## An infinite-medium lower bound on the backscattered fraction

An ion source inside an infinite medium gives a distribution of stopped ions that can extend to both sides of the source plane. A target with a free surface loses ions by reflection instead. We prove that the weight of the infinite-medium distribution on the vacuum side of the plane is a lower bound on the reflected fraction, find what the bound omits, and evaluate it for a Gaussian profile.

### Premises and notation

The depth $x$ is measured along the inward normal. Two arrangements are compared. In the *half-space*, the material fills $x\ge 0$ and the region $x<0$ is vacuum. In the *infinite medium*, the same material fills all space.

The symbol $\xi$ denotes the state of the ion, meaning the variables other than position that determine the statistics of its further motion. For an ion slowed by collisions, these are the energy $E$ and the direction cosine $\mu$ with respect to the $+x$ axis. In both arrangements the ion starts at $x=0$ in the same state $\xi_0$, with energy $E_0$ and moving towards positive $x$. The premises are the following.

1. **Random, unchanging target.** The ions move independently and do not alter the material, which is homogeneous and statistically symmetric under $x\to-x$. The further motion of an ion depends on its present position and state and not on its earlier history. This also holds from the moment at which it first crosses a given plane (the strong Markov property).
2. **Continuous paths that end.** The depth $x(s)$ is a continuous function of a parameter $s$, such as the path length, that increases along the history. In the infinite medium the ion stops at finite $s$ with probability one, and its final depth $X$ has a probability density.
3. **Local interactions.** The laws of scattering and energy loss at a point in the material do not depend on what occupies the rest of space.
4. **No surface barrier.** Crossing the surface changes neither the energy nor the direction of the ion, and no force acts in the vacuum. An ion that passes into $x<0$ in the half-space arrangement therefore does not return.

Let $F(x)$ be the density of $X$ in the infinite medium, normalised to one on the whole axis. Its weight at negative depth is

$$
B=\int_{-\infty}^{0}F(x)\,dx . \tag{1}
$$

For the half-space, let $R$ be the fraction of incident ions that is reflected, and let $H(x)$ be the density of stopped ions per incident ion. Then $H(x)=0$ for $x<0$, and since each ion either stops or leaves,

$$
\int_0^\infty H(x)\,dx=1-R . \tag{2}
$$

### Proof of the bound

Take a history $x(s)$ in the infinite medium. If it visits negative depths, define its first crossing by

$$
s^{*}=\inf\{s:\ x(s)<0\}.
$$

By continuity, $x(s^{*})=0$. Call $\mathcal C$ the set of histories that have such a crossing.

From each infinite-medium history we now construct a half-space history. A history outside $\mathcal C$ is kept unchanged. A history in $\mathcal C$ is kept up to $s^{*}$ and then continued as free flight into the vacuum. Before the crossing the ion is in $x\ge0$, where premise 3 gives both arrangements the same laws of motion. At the crossing, premise 4 lets the ion leave and forbids its return. The constructed histories therefore have the statistics of ions incident on the half-space, and the reflected ones are those that come from $\mathcal C$. With $P$ denoting probability in the infinite medium,

$$
R=P(\mathcal C). \tag{3}
$$

A history that ends at $X<0$ has visited negative depths, so it belongs to $\mathcal C$. Dividing $\mathcal C$ according to the sign of the final depth gives

$$
R=P(X<0)+P(\mathcal C\ \text{and}\ X>0). \tag{4}
$$

The first term is $B$, and the second is a probability and cannot be negative. Hence

$$
\boxed{\,R\ \ge\ \int_{-\infty}^{0}F(x)\,dx\,} \tag{5}
$$

The proof uses no particular cross-section, stopping law or angle of incidence, so (5) holds wherever premises 1 to 4 hold. By (2), an incident dose $\Phi$, counted per unit area of surface, leaves a retained dose

$$
\Phi_{\rm ret}=(1-R)\,\Phi\le(1-B)\,\Phi . \tag{6}
$$

### What the bound omits

The second term of (4) counts ions that cross the plane, turn round in the material at $x<0$ and stop at positive depth. In the half-space these ions are lost at their first crossing. We can express their number through infinite-medium distributions.

Let $\rho(\xi)\,d\xi$ be the probability that a first crossing occurs with the state in $d\xi$. By the construction above, $\rho$ is also the distribution of the reflected ions over their exit states, and $\int\rho\,d\xi=R$. Let $G(x|\xi)$ be the density of final depths in the infinite medium for an ion started at $x=0$ in the state $\xi$, so that $F(x)=G(x|\xi_0)$.

Histories outside $\mathcal C$ contribute $H(x)$ to $F(x)$. By premise 1, a history in $\mathcal C$ continues from its first crossing as if newly started there. Adding the two contributions,

$$
F(x)=H(x)+\int\rho(\xi)\,G(x|\xi)\,d\xi . \tag{7}
$$

The integral is non-negative, so $H(x)\le F(x)$ at every depth. The infinite-medium profile is thus an upper bound on the implanted profile point by point.

Define the probability of stopping at negative depth for a start in the state $\xi$,

$$
q(\xi)=\int_{-\infty}^{0}G(x|\xi)\,dx ,\qquad q(\xi_0)=B .
$$

Integrating (7) over $x<0$, where $H$ vanishes, gives

$$
B=\int\rho(\xi)\,q(\xi)\,d\xi . \tag{8}
$$

Each reflected ion is counted in $B$ with the weight $q\le1$, whereas it is counted in $R$ with weight one.

Let $\bar\xi$ be the mirror image of $\xi$, obtained by $\mu\to-\mu$. The mirror symmetry of premise 1 gives $G(x|\xi)=G(-x|\bar\xi)$, and therefore $q(\xi)=1-q(\bar\xi)$. Substituting this in (8) and using $\int\rho\,d\xi=R$, we obtain

$$
R=B+\int\rho(\xi)\,q(\bar\xi)\,d\xi . \tag{9}
$$

Two consequences follow. First, suppose in addition that $q(\bar\xi)\le1/2$ for every exit state, so that an ion started inwards in the mirrored state is at least as likely to stop at positive as at negative depth. The integral in (9) is then at most $R/2$, and under this added condition

$$
B\le R\le 2B . \tag{10}
$$

Second, the bound cannot be raised by a constant factor under premises 1 to 4. Consider an ion that moves along $\pm x$, reverses with a constant probability $b>0$ per unit length, and stops with a constant probability $\kappa$ per unit length. Its state is the sign of its direction, so the exit state is the mirror image of the initial state and $q(\bar\xi)=B$. Equation (9) becomes $R=B+RB$, that is,

$$
\frac{R}{B}=\frac{1}{1-B}.
$$

To stop at negative depth this ion must reverse at least once, which it does with probability $b/(b+\kappa)$. Hence $0<B\le b/(b+\kappa)$, and $R/B\to1$ as $b/\kappa\to0$.

### The Gaussian profile

Define the projected range $R_p$ and the straggling $\Delta R_p$ as the mean and standard deviation of $F$ over the whole axis:

$$
R_p=\int_{-\infty}^{\infty}xF\,dx,\qquad
\Delta R_p^2=\int_{-\infty}^{\infty}(x-R_p)^2F\,dx .
$$

Write the normalised Gaussian of variance $v$ as

$$
g_v(x)=\frac{1}{\sqrt{2\pi v}}\,e^{-x^2/2v},
$$

and add the premise that $F(x)=g_v(x-R_p)$ with $v=\Delta R_p^2$. In (1), substitute $u=(R_p-x)/(\sqrt2\,\Delta R_p)$, for which $dx=-\sqrt2\,\Delta R_p\,du$. The limit $x\to-\infty$ becomes $u\to+\infty$, and $x=0$ becomes $u=a$, where

$$
a=\frac{R_p}{\sqrt2\,\Delta R_p}.
$$

The minus sign in $dx$ reverses the limits, leaving

$$
B=\frac{1}{\sqrt\pi}\int_a^\infty e^{-u^2}\,du .
$$

With the convention $\operatorname{erfc}a=(2/\sqrt\pi)\int_a^\infty e^{-u^2}du$, the bound (5) reads

$$
\boxed{\,R\ \ge\ \frac12\operatorname{erfc}\!\left(\frac{R_p}{\sqrt2\,\Delta R_p}\right)} \tag{11}
$$

The right side depends on the two lengths through their ratio. It tends to $1/2$ as $R_p/\Delta R_p\to0$ and decreases monotonically as the ratio grows.

The Gaussian shape is a premise of (11), because the two moments do not determine $B$. For any $R_p>0$, take the gamma density proportional to $x^{k-1}e^{-x/\ell}$ on $x>0$ and zero elsewhere, with $k=R_p^2/\Delta R_p^2$ and $\ell=\Delta R_p^2/R_p$. It has mean $k\ell=R_p$ and variance $k\ell^2=\Delta R_p^2$, yet its weight at negative depth is zero. For a non-Gaussian $F$, the bound is the integral (5) of that profile.

### A model in which both sides can be calculated

We now define a model whose $F$ is Gaussian and whose reflected fraction can be found separately. An ion of mass $M_1$ is incident normally on atoms of mass $M_2$ and number density $n$. An elastic collision with an atom at rest, with centre-of-mass scattering angle $\theta$, transfers the energy

$$
T=\tfrac12\gamma E\,(1-\cos\theta),\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}.
$$

Define a transport length $\lambda$ from the differential cross-section $d\sigma$ by $\lambda^{-1}=n\int(1-\cos\theta)\,d\sigma$. The nuclear energy loss per unit path is then

$$
S_n=n\int T\,d\sigma=\frac{\gamma E}{2\lambda}.
$$

The model assumes continuous slowing down, with energy-independent values of $S_n$ and of the electronic loss $S_e$ per unit path. The energy is then $E=E_0(1-s/L)$, and the transport length is $\lambda=\lambda_0(1-s/L)$, where

$$
L=\frac{E_0}{S_n+S_e},\qquad \lambda_0=\frac{\gamma E_0}{2S_n}. \tag{12}
$$

We require $\lambda_0<L$ and assume motion in two stages. The ion first travels straight to the depth $\lambda_0$. For $\lambda_0<s<L$ its depth then performs a driftless Brownian motion with diffusion coefficient $\lambda/3$, with $s$ playing the part of time. These paths are continuous and Markovian, as premises 1 and 2 require.

The variance accumulated in the second stage obeys $dv/ds=2\lambda/3$. With $v$ as the independent variable, the density $p(x,v)$ of moving ions satisfies

$$
\frac{\partial p}{\partial v}=\frac12\frac{\partial^2p}{\partial x^2},\qquad p(x,0)=\delta(x-\lambda_0). \tag{13}
$$

In the infinite medium the solution is $g_v(x-\lambda_0)$. Evaluating it at $s=L$ shows that $F$ is Gaussian, with

$$
R_p=\lambda_0,\qquad
\Delta R_p^2=\frac23\int_{\lambda_0}^{L}\lambda_0\Big(1-\frac sL\Big)ds=\frac{\lambda_0(L-\lambda_0)^2}{3L}. \tag{14}
$$

In the half-space, ions are removed at their first crossing, which for Brownian motion imposes $p(0,v)=0$. Subtracting an image source at $-R_p$ satisfies this condition and leaves (13) satisfied in $x>0$. At the end of the path,

$$
H(x)=g_v(x-R_p)-g_v(x+R_p),\qquad v=\Delta R_p^2,\quad x>0 . \tag{15}
$$

Over $x>0$ the first term integrates to $1-B$. The second Gaussian integrates to $B$, as the substitution $x\to-x$ shows. Equation (2) then gives $1-R=1-2B$, so that

$$
R=2B=\operatorname{erfc}a . \tag{16}
$$

This agrees with (8): a driftless Brownian motion started on the plane ends on either side with equal probability, so $q=1/2$. The model attains the upper limit in (10).

The same substitution joins the two terms of $\int_0^\infty xH\,dx$ into the first moment of $F$ over the whole axis, which is $R_p$. The mean depth of the retained ions is therefore

$$
\bar x_{\rm ret}=\frac{R_p}{1-R}>R_p . \tag{17}
$$

The mean of the retained profile is thus a different quantity from the $R_p$ that enters (11).

Finally, consider a film of thickness $d>R_p$. By premise 3, its histories can be paired with those of the half-space until the depth $d$ is first reached. Whatever the substrate, the two reflected fractions differ by no more than the probability $P_d$ that an infinite-medium history reaches $d$. The image argument for a plane at the distance $d-R_p$ from the start of the diffusion gives

$$
P_d=\operatorname{erfc}\!\left(\frac{d-R_p}{\sqrt2\,\Delta R_p}\right). \tag{18}
$$

### Numerical illustration: carbon on tantalum

Carbon ions with $E_0$ = 3 keV and $M_1$ = 12 amu strike a tantalum film at normal incidence. The film is treated as random, with $M_2$ = 180.95 amu and $d$ = 40 nm, and the incident dose is 10¹⁴ cm⁻². We take the assumed model parameters $S_n$ = 80 eV/nm and $S_e$ = 20 eV/nm. The results that rest on them belong to the model and are not measured properties of tantalum.

The masses give $\gamma$ = 0.233, and (12) and (14) give the following values.

| Quantity | Value |
|---|---|
| Total path $L$ | 30 nm |
| Projected range $R_p=\lambda_0$ | 4.37 nm |
| Straggling $\Delta R_p$ | 5.65 nm |
| Argument $a$ | 0.548 |

The condition $\lambda_0<L$ is met. By (18), the reflected fraction of the film differs from that of the half-space by at most 2.9 × 10⁻¹⁰, which is below the precision of the figures that follow.

The Gaussian bound (11) gives $R\ge B$ = 0.219. At least 21.9 % of the carbon is reflected, and by (6) the retained dose is at most 7.81 × 10¹³ cm⁻².

The half-space solution (16) of the same model gives $R$ = 0.439, in agreement with the bound. The retained dose is 5.61 × 10¹³ cm⁻², at a mean depth of 7.79 nm by (17). Of the ions that this model reflects, half correspond to infinite-medium histories that end at $x<0$ and are counted by the bound. The other half correspond to histories that cross the plane and come back to stop at positive depth.

The plot below shows the infinite-medium profile $F$, the retained profile $H$ of (15) and their difference for this model, with $R_p$ = 4.37 nm and $\Delta R_p$ = 5.65 nm. The profile $H$ vanishes at the surface and lies below $F$ at every depth. The difference $F-H$ has the area $R$ = 0.439 and is symmetric about $x=0$, and the bound $B$ = 0.219 counts only its left half, where it coincides with $F$.

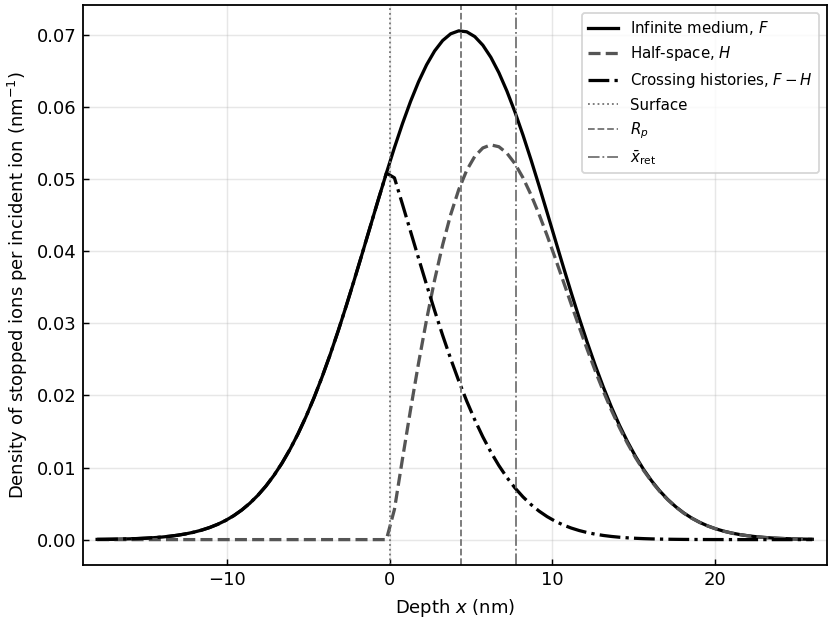

